\section*{The couple and the growth law}

I consider a planar couple of two solids, pure A on the left and pure B on the right, held at constant pressure and constant temperature $T$. The coordinate $z$ runs from A to B. The solids touch at $z=0$ at time $t=0$, and for $t>0$ a single layer of a compound occupies $a(t)<z<b(t)$. Its thickness is $x=b-a$, with $x(0)=0$. I write $c(z,t)$ for the atom fraction of B. Neither element dissolves in the other and neither is used up, so $c=0$ for $z<a$ and $c=1$ for $z>b$. The interfaces are sharp and store no atoms. In the application A is Ni, B is Sn and the compound is Ni$_3$Sn$_4$.

Every atom has the same volume $\Omega$ in all three phases, and no voids or gaps open. I multiply each flux of atoms by $\Omega$, which gives it the dimension of a velocity, and count it positive toward increasing $z$. Since the number of atoms per volume is uniform and constant, the total flux of atoms does not depend on $z$. I work in the frame in which pure A is at rest. The total flux vanishes in pure A, hence everywhere, and pure B is at rest as well. In this frame a flux $j$ of B is balanced by a flux $-j$ of A. The interdiffusion coefficient $\tilde D$ of the compound is defined by
\begin{equation}
j=-\tilde D(c)\,\frac{\partial c}{\partial z}\qquad (a<z<b),
\label{eq:fick}
\end{equation}
and $j=0$ in the two pure solids.

Both interfaces are in local equilibrium. The compound therefore has a fixed composition $N_1$ where it touches A and a fixed composition $N_2$ where it touches B, and inside the layer $N_1\le c\le N_2$. I call the width of this range $\delta=N_2-N_1$ and its middle $N=(N_1+N_2)/2$. The integrated interdiffusion coefficient is
\begin{equation}
D_{\mathrm{int}}=\int_{N_1}^{N_2}\tilde D(c)\,dc .
\label{eq:dint}
\end{equation}
By a line compound I mean the limit $\delta\to0$ at fixed $N$, with $0<N<1$ and with $D_{\mathrm{int}}$ staying finite. I want to show that in this limit the layer obeys Wagner's growth law,
\begin{equation}
x^2=\frac{2D_{\mathrm{int}}\,t}{N(1-N)} .
\label{eq:wagner}
\end{equation}
The first derivation follows each species through the lattice of the compound and counts the atoms that react at each interface. The second takes a moment of the whole composition profile and needs no equation of motion for either interface.

\section*{First derivation: chemical potentials and reaction at the interfaces}

\subsection*{The driving force}

I set $c=N$ throughout the layer from the start. The composition then has no gradient, and I describe the driving force by the chemical potentials per atom, $\mu_A$ and $\mu_B$, each measured from its value in the pure solid. Let $g>0$ be the Gibbs energy released per atom when the compound forms from the pure solids. The Gibbs energy per atom is the weighted sum of the chemical potentials, so at every point of the layer
\begin{equation}
(1-N)\mu_A+N\mu_B=-g .
\label{eq:sum}
\end{equation}
Equilibrium with pure A makes $\mu_A=0$ at $z=a$, and equilibrium with pure B makes $\mu_B=0$ at $z=b$. Equation~\eqref{eq:sum} supplies the other two boundary values:
\begin{equation}
\mu_B(a)=-\frac{g}{N},\qquad \mu_A(b)=-\frac{g}{1-N} .
\label{eq:ends}
\end{equation}
Thus $\mu_B$ rises by $g/N$ from left to right, and $\mu_A$ falls by $g/(1-N)$.

\subsection*{The fluxes through the lattice}

Let $J_A$ and $J_B$ be the fluxes relative to the local lattice of the compound. I assume that lattice sites are created and removed freely, so that vacancies stay in equilibrium, and that each species responds to the gradient of its own chemical potential with no cross term:
\begin{equation}
J_A=-(1-c)\,\frac{D_A^*}{k_BT}\,\frac{\partial\mu_A}{\partial z},\qquad
J_B=-c\,\frac{D_B^*}{k_BT}\,\frac{\partial\mu_B}{\partial z} .
\label{eq:lattice}
\end{equation}
Here $k_B$ is Boltzmann's constant, and $D_A^*$ and $D_B^*$ are the atomic mobilities multiplied by $k_BT$. I take both to be constant across the phase.

If the lattice moves with velocity $v$ in my frame, the fluxes in that frame are $J_A+(1-N)v$ and $J_B+Nv$. At fixed composition neither species can accumulate inside the layer, so both expressions are independent of $z$. So is the combination $(1-N)J_B-NJ_A$, from which $v$ drops out. Differentiating Eq.~\eqref{eq:sum} gives $(1-N)\,\partial_z\mu_A=-N\,\partial_z\mu_B$, and Eq.~\eqref{eq:lattice} then gives
\begin{equation}
(1-N)J_B-NJ_A=-\bigl[(1-N)D_B^*+ND_A^*\bigr]\frac{N}{k_BT}\,\frac{\partial\mu_B}{\partial z} .
\label{eq:uniform}
\end{equation}
The factor in front of the gradient is constant, so $\mu_B$ is linear in $z$, and by Eq.~\eqref{eq:sum} so is $\mu_A$. It follows that $J_A$, $J_B$ and $v$ are each uniform. The lattice of the layer moves as a rigid body, and all new compound is added at its two faces. Dividing the changes of chemical potential from Eq.~\eqref{eq:ends} by the thickness and inserting them in Eq.~\eqref{eq:lattice}, I obtain
\begin{equation}
J_A=\frac{D_A^*\,g}{k_BT\,x},\qquad J_B=-\frac{D_B^*\,g}{k_BT\,x} .
\label{eq:fluxes}
\end{equation}
A travels to the right and B to the left. The atom fractions in the flux law have cancelled against those in the boundary values.

\subsection*{Counting atoms at the two faces}

Let $x_A$ be the thickness of compound that has formed at the face touching A, and $x_B$ the thickness formed at the face touching B, so that $x=x_A+x_B$.

In a time $dt$ the lattice delivers $|J_B|\,dt/\Omega$ atoms of B per unit area to the face touching A. Pure A takes up none of them, so all go into new compound. A slice of thickness $dx_A$ contains $N\,dx_A/\Omega$ atoms of B per unit area. At the other face the $J_A\,dt/\Omega$ arriving atoms of A go into a slice that holds $(1-N)\,dx_B/\Omega$ of them. The two balances are
\begin{equation}
\frac{dx_A}{dt}=\frac{|J_B|}{N},\qquad \frac{dx_B}{dt}=\frac{J_A}{1-N} .
\label{eq:faces}
\end{equation}
The partner atoms come from the adjoining pure solid. Pure A supplies both the A in the new slice on its own side and the A that leaves through the layer. It loses thickness at the rate $(1-N)\,dx_A/dt+J_A$, which by Eq.~\eqref{eq:faces} equals $(1-N)\,dx/dt$. In the same way pure B loses thickness at the rate $N\,dx/dt$.

Adding the two rates in Eq.~\eqref{eq:faces} and using Eq.~\eqref{eq:fluxes}, I find
\begin{equation}
x\,\frac{dx}{dt}=\left(\frac{D_B^*}{N}+\frac{D_A^*}{1-N}\right)\frac{g}{k_BT} .
\label{eq:ode}
\end{equation}
The right side is constant. Integration from $x(0)=0$ gives
\begin{equation}
x^2=\frac{2t}{N(1-N)}\,\bigl[(1-N)D_B^*+ND_A^*\bigr]\frac{g}{k_BT} .
\label{eq:mobility}
\end{equation}
The two rates in Eq.~\eqref{eq:faces} keep a fixed ratio, so the fraction of the layer formed on the A side is
\begin{equation}
\frac{x_A}{x}=\frac{(1-N)D_B^*}{(1-N)D_B^*+ND_A^*} .
\label{eq:split}
\end{equation}

\subsection*{Identifying the integrated coefficient}

It remains to connect Eq.~\eqref{eq:mobility} with the definition~\eqref{eq:dint}. For this I give the phase a finite range and let the range shrink at fixed $g$. The total flux $J_A+J_B+v$ vanishes in my frame, so $v=-(J_A+J_B)$ and
\begin{equation}
j=J_B+cv=(1-c)J_B-cJ_A .
\end{equation}
At constant temperature and pressure the Gibbs--Duhem relation reads $(1-c)\,d\mu_A+c\,d\mu_B=0$. I use it to eliminate $\mu_A$ from Eq.~\eqref{eq:lattice} and compare the resulting $j$ with Eq.~\eqref{eq:fick}. This gives Darken's relation,
\begin{equation}
\tilde D=\bigl[(1-c)D_B^*+cD_A^*\bigr]\frac{c}{k_BT}\,\frac{d\mu_B}{dc} .
\label{eq:darken}
\end{equation}
In a stable phase $\mu_B$ increases with $c$, so I can use it as the variable of integration:
\begin{equation}
D_{\mathrm{int}}=\frac{1}{k_BT}\int_{\mu_B(a)}^{\mu_B(b)}\bigl[(1-c)D_B^*+cD_A^*\bigr]\,c\;d\mu_B .
\end{equation}
As $\delta\to0$ the integrand tends uniformly to its value at $c=N$, while the length of the interval tends to $g/N$ by Eq.~\eqref{eq:ends}. Hence
\begin{equation}
D_{\mathrm{int}}=\bigl[(1-N)D_B^*+ND_A^*\bigr]\frac{g}{k_BT} .
\label{eq:dintg}
\end{equation}
The mean of $\tilde D$ over the range, $D_{\mathrm{int}}/\delta$, diverges in this limit, but the integral stays finite. Substituting Eq.~\eqref{eq:dintg} in Eq.~\eqref{eq:mobility} gives $x^2=2D_{\mathrm{int}}t/[N(1-N)]$, which is Eq.~\eqref{eq:wagner}.

\section*{Second derivation: a moment of the composition profile}

I start again from Eqs.~\eqref{eq:fick} and \eqref{eq:dint} and use nothing from the first derivation. The range $\delta$ stays finite until the last step, and $\tilde D(c)$ is any positive integrable function on it.

\subsection*{The amount that has crossed a plane}

The initial profile is the unit step $H(z)$, equal to 0 for $z<0$ and 1 for $z>0$. I define
\begin{equation}
P(z,t)=\int_{-\infty}^{z}\bigl[c(z',t)-H(z')\bigr]\,dz' .
\label{eq:P}
\end{equation}
Then $P/\Omega$ is the number of B atoms per unit area gained by the region to the left of the fixed plane $z$. Atoms are conserved, so this gain has come through the plane:
\begin{equation}
P(z,t)=-\int_0^t j(z,t')\,dt' .
\label{eq:cross}
\end{equation}
Because the interfaces store no atoms, this statement holds whether or not an interface has swept over the plane in the meantime.

The quantity I follow is the area under $P$,
\begin{equation}
M(t)=\int_{-\infty}^{\infty}P(z,t)\,dz .
\end{equation}
I evaluate it once from the flux and once from the shape of the profile.

\subsection*{The area from the flux}

At any instant the flux vanishes outside the layer, and inside it Eq.~\eqref{eq:fick} applies. Changing the variable of integration from $z$ to $c$ gives
\begin{equation}
-\int_{-\infty}^{\infty}j\,dz=\int_a^b\tilde D(c)\,\frac{\partial c}{\partial z}\,dz=\int_{N_1}^{N_2}\tilde D(c)\,dc=D_{\mathrm{int}} .
\label{eq:jint}
\end{equation}
The thickness of the layer and the shape of the profile have both dropped out. I take $j$ to be integrable over $z$ and $t$, so that by Fubini's theorem I may integrate Eq.~\eqref{eq:cross} over $z$ and exchange the order of the integrals. The result is
\begin{equation}
M(t)=D_{\mathrm{int}}\,t .
\label{eq:Mt}
\end{equation}

\subsection*{The area from the profile}

Inside the layer I use the scaled position $s=(z-a)/x$, which runs from 0 to 1, and define two measures of the profile,
\begin{equation}
\bar c=\int_0^1c\,ds,\qquad m=\int_0^1\left(s-\tfrac12\right)c\,ds .
\end{equation}
Both may depend on time. No atoms cross a plane that has stayed within pure B, so $P=0$ there. By Eq.~\eqref{eq:P} this means $\bar c\,x-b=0$, which locates the two interfaces:
\begin{equation}
b=\bar c\,x,\qquad a=-(1-\bar c)\,x .
\label{eq:ab}
\end{equation}
The original contact plane thus lies inside the layer, and $P$ vanishes for $z\le a$ and for $z\ge b$. Since $P$ is continuous and its slope is $c-H$, integration by parts turns $M$ into a first moment:
\begin{equation}
M=-\int_a^b z\,(c-H)\,dz=\frac{b^2}{2}-\int_a^b z\,c\,dz .
\end{equation}
By Eq.~\eqref{eq:ab}, $z=x\,[(s-\tfrac12)+(\bar c-\tfrac12)]$. The last integral is therefore $x^2[m+\bar c\,(\bar c-\tfrac12)]$, and with $b^2/2=\bar c^{\,2}x^2/2$ I get
\begin{equation}
M=\frac{x^2}{2}\bigl[\bar c\,(1-\bar c)-2m\bigr] .
\label{eq:Mx}
\end{equation}
Equating the two expressions for $M$ gives a relation that holds for a range of any width:
\begin{equation}
x^2\bigl[\bar c\,(1-\bar c)-2m\bigr]=2D_{\mathrm{int}}\,t .
\label{eq:general}
\end{equation}

\subsection*{The limit of a line compound}

Everywhere in the layer $|c-N|\le\delta/2$, so $|\bar c-N|\le\delta/2$. The identity
\begin{equation}
\bar c\,(1-\bar c)-N(1-N)=(1-2N)(\bar c-N)-(\bar c-N)^2
\end{equation}
shows that its left side is at most $|1-2N|\,\delta/2+\delta^2/4$ in magnitude. The weight $s-\tfrac12$ integrates to zero, so I may replace $c$ by $c-N$ in the definition of $m$. Then
\begin{equation}
|m|\le\frac{\delta}{2}\int_0^1\left|s-\tfrac12\right|ds=\frac{\delta}{8} .
\end{equation}
The bracket in Eq.~\eqref{eq:general} consequently differs from $N(1-N)$ by at most the fraction
\begin{equation}
\varepsilon=\frac{\delta\,\bigl(1+2|1-2N|+\delta\bigr)}{4N(1-N)} .
\label{eq:eps}
\end{equation}
Let $x_W$ be the thickness that Eq.~\eqref{eq:wagner} gives for the same $D_{\mathrm{int}}$ and $t$. For $\varepsilon<1$ I have shown that
\begin{equation}
\frac{1}{\sqrt{1+\varepsilon}}\le\frac{x}{x_W}\le\frac{1}{\sqrt{1-\varepsilon}} .
\label{eq:bound}
\end{equation}
As $\delta\to0$, $\varepsilon$ vanishes and $x\to x_W$. This proves Eq.~\eqref{eq:wagner} a second time.

In the limit the graph of $P$ is a triangle. It rises with slope $N$ from $a=-(1-N)x$ to the original contact plane and falls with slope $-(1-N)$ to $b=Nx$. Its base is $x$ and its height is $N(1-N)x$. The growth law states that its area, $N(1-N)x^2/2$, equals $D_{\mathrm{int}}t$.

\section*{A model Ni$_3$Sn$_4$ layer at 150~$^\circ$C}

With Sn as B, the formula of the compound gives $N=4/7$ and $N(1-N)=12/49$, so that
\begin{equation}
x^2=\frac{49}{6}\,D_{\mathrm{int}}\,t .
\label{eq:nisn}
\end{equation}
My model joint has solid Ni and solid Sn as end members, Ni$_3$Sn$_4$ as the single layer, and equal atomic volumes. I assume $g=$~0.25~eV per atom, $D_{\mathrm{Sn}}^*=$~0.2~nm$^2$/s and $D_{\mathrm{Ni}}^*=$~0.05~nm$^2$/s. The numbers that follow belong to this model and are not measured properties of the compound.

At $T=$~423.15~K the reduced driving force is $g/k_BT=$~6.86. Equation~\eqref{eq:dintg} gives $D_{\mathrm{int}}=$~0.784~nm$^2$/s, and Eq.~\eqref{eq:nisn} gives $x^2/t=$~6.40~nm$^2$/s. The layer consumes a thickness $3x/7$ of Ni and $4x/7$ of Sn.

\begin{center}
\begin{tabular}{cccc}
$t$ (h) & $x$ ($\mu$m) & Ni consumed ($\mu$m) & Sn consumed ($\mu$m)\\
\hline
100 & 1.52 & 0.650 & 0.867\\
400 & 3.04 & 1.30 & 1.73\\
1000 & 4.80 & 2.06 & 2.74
\end{tabular}
\end{center}

By Eq.~\eqref{eq:split}, a fraction 0.75 of the layer forms at the Ni face. That fraction depends on the ratio of the mobilities, whereas the ratio of Ni to Sn consumed is fixed by the stoichiometry. With Sn in excess, a Ni film of thickness $d$ is used up when $(1-N)x=d$, at the time
\begin{equation}
t_d=\frac{N\,d^2}{2(1-N)D_{\mathrm{int}}} .
\end{equation}
For $d=$~3~$\mu$m this is 2127~h, which is later than the last entry of the table.

To compare the bound~\eqref{eq:bound} with a solved case, I give the model a finite range with constant $\tilde D=D_{\mathrm{int}}/\delta$. The profile
\begin{equation}
c=c_0+\beta\,\operatorname{erf}\frac{z}{2\sqrt{\tilde Dt}},\qquad
a=-2\lambda_1\sqrt{\tilde Dt},\qquad b=2\lambda_2\sqrt{\tilde Dt},
\end{equation}
with constants $c_0$, $\beta$, $\lambda_1$ and $\lambda_2$, solves $\partial_tc=\tilde D\,\partial_z^2c$ and keeps fixed compositions at both interfaces. Its flux is $j=-\beta\sqrt{\tilde D/\pi t}\,\exp(-z^2/4\tilde Dt)$. Conservation of B at the moving interfaces requires $N_1\,da/dt=j(a)$ and $(1-N_2)\,db/dt=-j(b)$. Together with $c(b)-c(a)=\delta$, these conditions become
\begin{equation}
\sqrt\pi\,N_1\lambda_1e^{\lambda_1^2}=\sqrt\pi\,(1-N_2)\lambda_2e^{\lambda_2^2}=\beta=\frac{\delta}{\operatorname{erf}\lambda_1+\operatorname{erf}\lambda_2} ,
\end{equation}
and the thickness ratio is $x/x_W=(\lambda_1+\lambda_2)\sqrt{2N(1-N)/\delta}$. I solve the conditions numerically for $N=4/7$. An assumed range $\delta=$~0.01 gives $x/x_W=$~1.0034, inside the bounds 0.9935 and 1.0067. An assumed range $\delta=$~0.1 gives 1.0362, inside the bounds 0.9360 and 1.0792.

The range $\delta$ varies continuously in the figure, which shows $x/x_W$ for constant $\tilde D$ at $N=4/7$ between the two bounds of Eq.~\eqref{eq:bound}. The solved layer is thicker than Wagner's law predicts, by a fraction roughly proportional to $\delta$. The bounds hold for any positive integrable $\tilde D(c)$, and both close in on $x=x_W$ as $\delta\to0$.

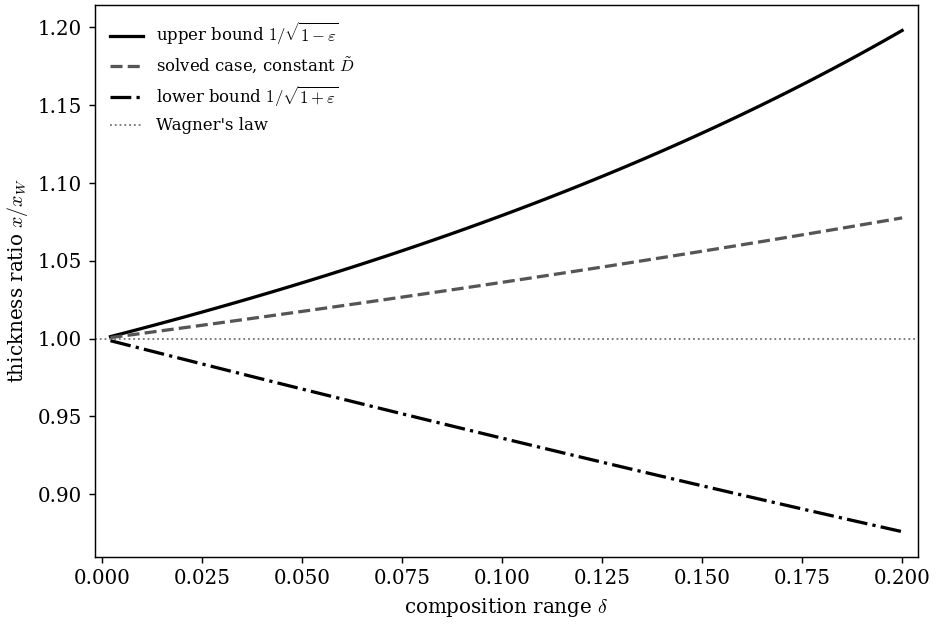

\section*{What each route assumes}

\subsection*{Premises common to both}

Both routes assume a single planar layer that starts from zero thickness, at constant temperature and pressure, between end members that are not used up. Both use equal atomic volumes and the absence of voids. In the first route these turn counts of atoms into thicknesses and fix the lattice velocity. In the second they keep both pure solids at rest and make $c$ the density of a conserved quantity.

Both assume local equilibrium at the interfaces. In the first route it fixes the changes of chemical potential in Eq.~\eqref{eq:ends}, so that the fluxes vary as $1/x$. In the second it fixes the limits of integration in Eq.~\eqref{eq:jint}, so that $M$ is linear in $t$. In either case this is the step that makes $x^2$ proportional to time.

Both assume pure end members, and this premise sets the factor $N(1-N)$. If the end members are instead uniform saturated solutions of compositions $c_-<N$ and $c_+>N$, they still carry no flux, and Eq.~\eqref{eq:Mt} holds with $P$ measured from the new initial step. The triangle then has slopes $N-c_-$ and $-(c_+-N)$ on the base $x$, and equating its area to $D_{\mathrm{int}}t$ gives
\begin{equation}
x^2=\frac{2\,(c_+-c_-)\,D_{\mathrm{int}}\,t}{(N-c_-)(c_+-N)} .
\end{equation}
This reduces to Eq.~\eqref{eq:wagner} for $c_-=0$ and $c_+=1$.

\subsection*{Premises of the first route}

The first route takes the line-compound limit at the outset, so that the layer has no capacity to store an excess of either species. It also needs a model of transport: vacancies in equilibrium, the flux law~\eqref{eq:lattice} without cross terms, and mobilities that are constant across the phase. From these I derived the uniform fluxes and the rigid motion of the lattice.

In return the route expresses $D_{\mathrm{int}}$ through the mobilities and the Gibbs energy of formation, Eq.~\eqref{eq:dintg}, and so shows that it stays finite as the range closes. It also gives the share of growth at each face, Eq.~\eqref{eq:split}. These two results rest on the transport model.

\subsection*{Premises of the second route}

The second route assumes that the interdiffusion flux has the form~\eqref{eq:fick}, with $\tilde D$ a function of composition and not separately of position or time. It assumes that this flux is integrable and that the composition stays between $N_1$ and $N_2$. It takes the finiteness of $D_{\mathrm{int}}$ as given. It does not assume a uniform flux, a self-similar profile or any law for the motion of the separate species.

For a line compound the growth law therefore holds with any transport mechanism that meets these premises, and Eq.~\eqref{eq:bound} limits the error of applying it to a phase of finite range. Since this route contains no lattice velocity, it does not determine where the new compound forms. Two line compounds with the same $N$ and $D_{\mathrm{int}}$ but different ratios $D_A^*/D_B^*$ have the same thickness at every time, by Eq.~\eqref{eq:wagner}, and differ in the fraction $x_A/x$ given by the first route.